\section*{Static fatigue of a ground alumina-type substrate: limits and scaling}

\subsection*{The lifetime law}

I take a model substrate with one ground face of area $\mathcal A$. A uniform tensile stress $\sigma$ is applied at $t=0$ and held. Each flaw is a crack of depth $a$ with $K=Y\sigma\sqrt a$, and it grows as
\begin{equation}
\frac{da}{dt}=A K^n=v_c\left(\frac{K}{K_c}\right)^n,\qquad n>2,\qquad v_c=A K_c^{\,n}.
\end{equation}
I assume that $Y$, $K_c$, $v_c$ and $n$ are common to all flaws and constant during growth, that cracks do not interact, and that they do not grow during loading.

The inert strength of a flaw of initial depth $a_i$ is $S=K_c/(Y\sqrt{a_i})$. Fracture under $\sigma$ occurs at $a_c=(K_c/Y\sigma)^2$, so $a_i/a_c=(\sigma/S)^2$. With $x=a/a_c$ the life for $S>\sigma$ is
\begin{equation}
t_f=T\int_{(\sigma/S)^2}^{1}x^{-n/2}\,dx
=\tau\left[\left(\frac S\sigma\right)^{n-2}-1\right],
\qquad T=\frac{a_c}{v_c},\quad \tau=\frac{2T}{n-2}.
\label{life}
\end{equation}
This life rises with $S$, so the flaw of lowest inert strength fails first. I take the substrate strength to be Weibull distributed, with scale $S_0$ at the reference area $\mathcal A_0$:
\begin{equation}
P(S>s)=\exp\left[-\frac{\mathcal A}{\mathcal A_0}\left(\frac{s}{S_0}\right)^m\right].
\end{equation}
Survival to time $t$ requires $S>\sigma(1+t/\tau)^{1/(n-2)}$. The surviving fraction is therefore
\begin{equation}
R(t)=\exp\left[-\lambda\left(1+\frac t\tau\right)^{\beta}\right],\quad
\beta=\frac{m}{n-2},\quad
\lambda=\left(\frac{\sigma}{S_{\mathcal A}}\right)^m,\quad
S_{\mathcal A}=S_0\left(\frac{\mathcal A_0}{\mathcal A}\right)^{1/m}.
\label{surv}
\end{equation}
For $t\gg\tau$ and $t\gg\beta\tau$ this becomes $R=\exp[-(t/t_0)^\beta]$, a Weibull law of modulus $m/(n-2)$, with
\begin{equation}
t_0=\tau\left(\frac{S_{\mathcal A}}{\sigma}\right)^{n-2}
=\frac{2K_c^2\,S_0^{\,n-2}}{(n-2)Y^2v_c}\,\sigma^{-n}
\left(\frac{\mathcal A}{\mathcal A_0}\right)^{-(n-2)/m}.
\label{tzero}
\end{equation}

\subsection*{Dimensional analysis}

I set $D=K_c^2/(Y^2v_c)$, which has dimensions of stress squared times time. The dimensional quantities $t,\sigma,S_{\mathcal A},D$ span two dimensions and leave two groups, $t\sigma^2/D=t/T$ and $s=\sigma/S_{\mathcal A}$. At a chosen surviving fraction, $t/T$ is a function of $s$, $m$ and $n$. Area enters through $S_{\mathcal A}$. At fixed strengths, every life scales as $K_c^2/(Y^2v_c)$, with no crossover in these three parameters.

\subsection*{Short and long times}

Let $\theta=t/\tau$ and $H=-\ln R$. Expanding (\ref{surv}) gives
\begin{equation}
H=\begin{cases}
\lambda\left[1+\beta\theta+O(\theta^2)\right], & \theta\ll1,\\[2pt]
(t/t_0)^\beta\left[1+\beta/\theta+O(\theta^{-2})\right], & \theta\gg1.
\end{cases}
\end{equation}
The constant term $\lambda$ represents substrates that break on loading. The local Weibull slope is $d\ln H/d\ln t=\beta\theta/(1+\theta)$. It reaches half its final value at $\theta=1$, where $H=2^\beta\lambda$. The Weibull line describes times with $\theta\gg1$ and $\theta\gg\beta$, where the correction $\beta/\theta$ is small.

The passage from breakage on loading to the Weibull line is plotted as $H/\lambda$ against $\theta$, with $m=12$ and $n=40$ assumed and held fixed. The two limits cross at $\theta=1$, where the full law lies above both by a factor $2^\beta=1.24$, and it approaches one limit on either side.

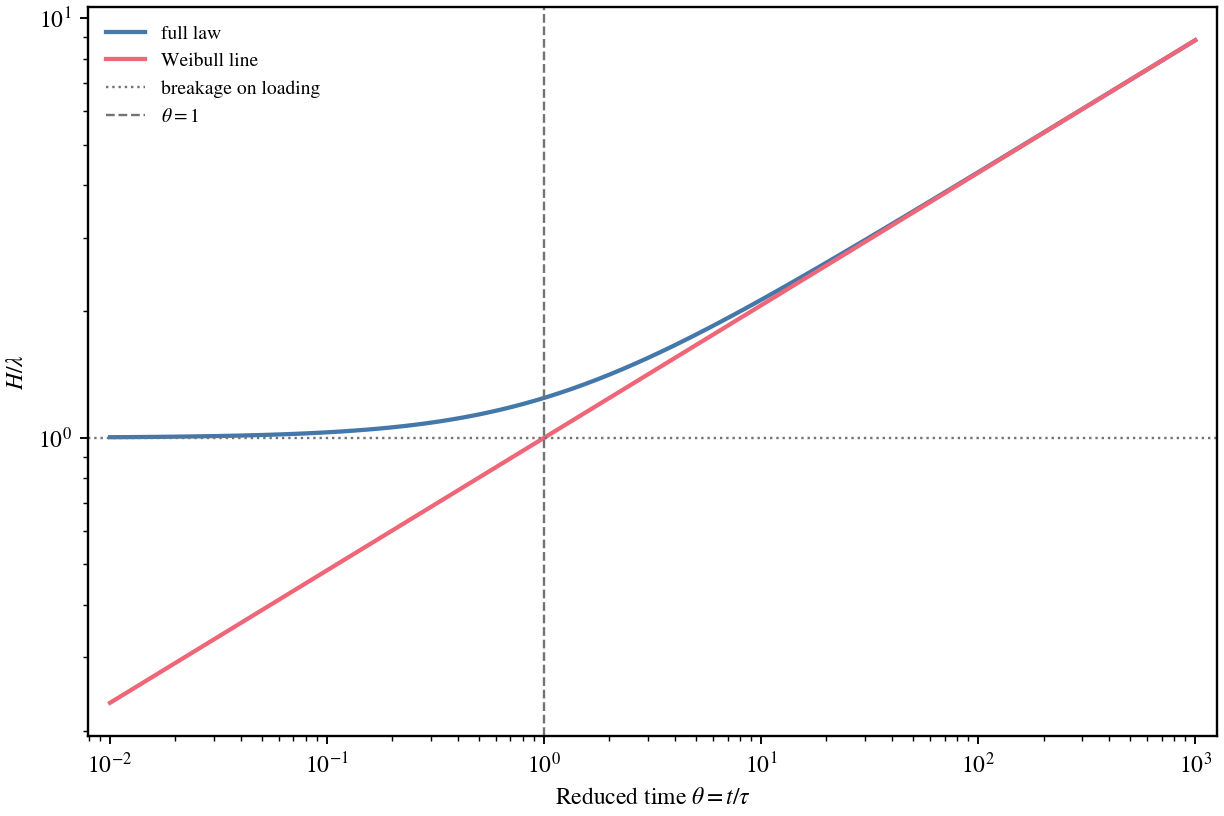

\subsection*{Low and high stress}

I define the characteristic life $t^*$ by $H=1$, including failures on loading. For $s<1$,
\begin{equation}
t^*=\tau\left(s^{-(n-2)}-1\right)=t_0\left(1-s^{n-2}\right).
\end{equation}
The bracket gives the correction at low stress. Near $s=1$, with $\delta=1-s$,
\begin{equation}
t^*=\tau(n-2)\,\delta\left[1+\frac{n-1}{2}\delta+O(\delta^2)\right].
\end{equation}
Since $\tau\propto\sigma^{-2}$, the local stress exponent is
\begin{equation}
-\frac{d\ln t^*}{d\ln\sigma}=2+\frac{n-2}{1-s^{n-2}}
=n+(n-2)s^{n-2}+\dots
\end{equation}
I place the crossover at $t^*=\tau$, which gives $s_\times=2^{-1/(n-2)}$.

\subsection*{Small and large area}

Here $\lambda=\mathcal A/\mathcal A_c$ with $\mathcal A_c=\mathcal A_0(S_0/\sigma)^m$. Above $\mathcal A_c$ more than a fraction $1-1/e$ breaks on loading and $t^*$ no longer exists, so I follow the median life $t_{1/2}$ of the substrates that survive loading. Setting $R(t)/R(0)=1/2$ gives
\begin{equation}
\frac{t_{1/2}}{\tau}=\left(1+\frac{\ln2}{\lambda}\right)^{1/\beta}-1.
\end{equation}
For $\beta<1$ the limits are
\begin{equation}
\frac{t_{1/2}}{\tau}\simeq
\begin{cases}
\left(\dfrac{\ln2}{\lambda}\right)^{1/\beta}\left[1+\dfrac{\lambda}{\beta\ln2}\right], & \lambda\ll1,\\[10pt]
\dfrac{\ln2}{\beta\lambda}\left[1+\left(\dfrac1\beta-1\right)\dfrac{\ln2}{2\lambda}\right], & \lambda\gg1.
\end{cases}
\end{equation}
The area exponent changes from $-(n-2)/m$ to $-1$. Equating the two leading terms locates the crossover:
\begin{equation}
\mathcal A_\times=\mathcal A_c\,\ln2\;\beta^{\beta/(1-\beta)}.
\end{equation}

\subsection*{Small and large strength modulus}

I vary $m$ at fixed $S_{\mathcal A}$ and $n$. In the Weibull limit the mean life is $\bar t=t_0\Gamma(1+1/\beta)$. Expansion about $1/\beta=0$ and Stirling's series give
\begin{equation}
\frac{\bar t}{t_0}\simeq
\begin{cases}
1-\gamma_E/\beta, & m\gg n-2,\\[2pt]
\sqrt{\dfrac{2\pi}{\beta}}\left(\dfrac{1}{e\beta}\right)^{1/\beta}\left(1+\dfrac{\beta}{12}\right), & m\ll n-2,
\end{cases}
\end{equation}
where $\gamma_E$ is Euler's constant. The failure rate $dH/dt=(\lambda\beta/\tau)(1+\theta)^{\beta-1}$ falls with time for $m<n-2$ and rises for $m>n-2$. The crossover is $m=n-2$, where the rate is constant and the area exponent is $-1$.

\subsection*{Small and large growth exponent}

I hold $v_c$, and hence $T$, fixed. With $L=\ln(S/\sigma)$, equation (\ref{life}) gives
\begin{equation}
t_f=\begin{cases}
2TL\left[1+\tfrac12(n-2)L+\dots\right], & (n-2)L\ll1,\\[2pt]
\dfrac{2T}{n-2}\,e^{(n-2)L}\left[1-e^{-(n-2)L}\right], & (n-2)L\gg1.
\end{cases}
\end{equation}
The crossover is at $n-2\sim1/L$. As $n\to2$ the distribution leaves the Weibull family:
\begin{equation}
R\to\exp\left[-\lambda\,e^{mt/(2T)}\right],
\end{equation}
and the leading correction multiplies $e^{mt/(2T)}$ by $1-m(n-2)t^2/(8T^2)$.

\subsection*{Numbers for the model substrate}

I assume $m=12$, $n=40$, $S_0=400$ MPa at $\mathcal A_0=1$ cm$^2$, $K_c=3.5$ MPa\,m$^{1/2}$, $Y=1.3$ and $v_c=10$ mm/s. The results below belong to this model and are not measured properties of alumina. The load is $\sigma=150$ MPa on $\mathcal A=25$ cm$^2$.

\begin{itemize}
\item The lifetime modulus is $\beta=0.316$, so the failure rate falls with time. The area exponent is $-3.17$.
\item The area-corrected strength is $S_{\mathcal A}=306$ MPa, which gives $s=0.490$. The fraction broken on loading is $0.0193$\,\%.
\item The short time is $\tau=1.70$ ms and the characteristic life is $t^*=9.76 \times 10^{8}$ s. The relative correction $s^{n-2}$ is $1.7 \times 10^{-12}$.
\item A failed fraction of $1$\,\% is reached after $460$ s.
\item Enlarging the area from $1$ to $25$ cm$^2$ divides $t_0$ by $2.67 \times 10^{4}$.
\item The stress crossover lies at $300$ MPa. At the applied stress, $\mathcal A_c=12.9$ m$^2$ and $\mathcal A_\times=5.27$ m$^2$.
\end{itemize}

For a required life $t_r$ at failure level $H_r$, I invert the Weibull limit using (\ref{tzero}):
\begin{equation}
\sigma_r=\left[\frac{2D}{(n-2)\,t_r}\,S_{\mathcal A}^{\,n-2}\,H_r^{(n-2)/m}\right]^{1/n}.
\end{equation}
With $t_r=1 \times 10^{8}$ s and a failed fraction of $1$\,\%, so that $H_r=0.0101$, the permitted stress on $25$ cm$^2$ is $110$ MPa. At fixed $t_r$ and $H_r$ this stress scales as $\mathcal A^{-(n-2)/(mn)}$, here with exponent $-0.0792$.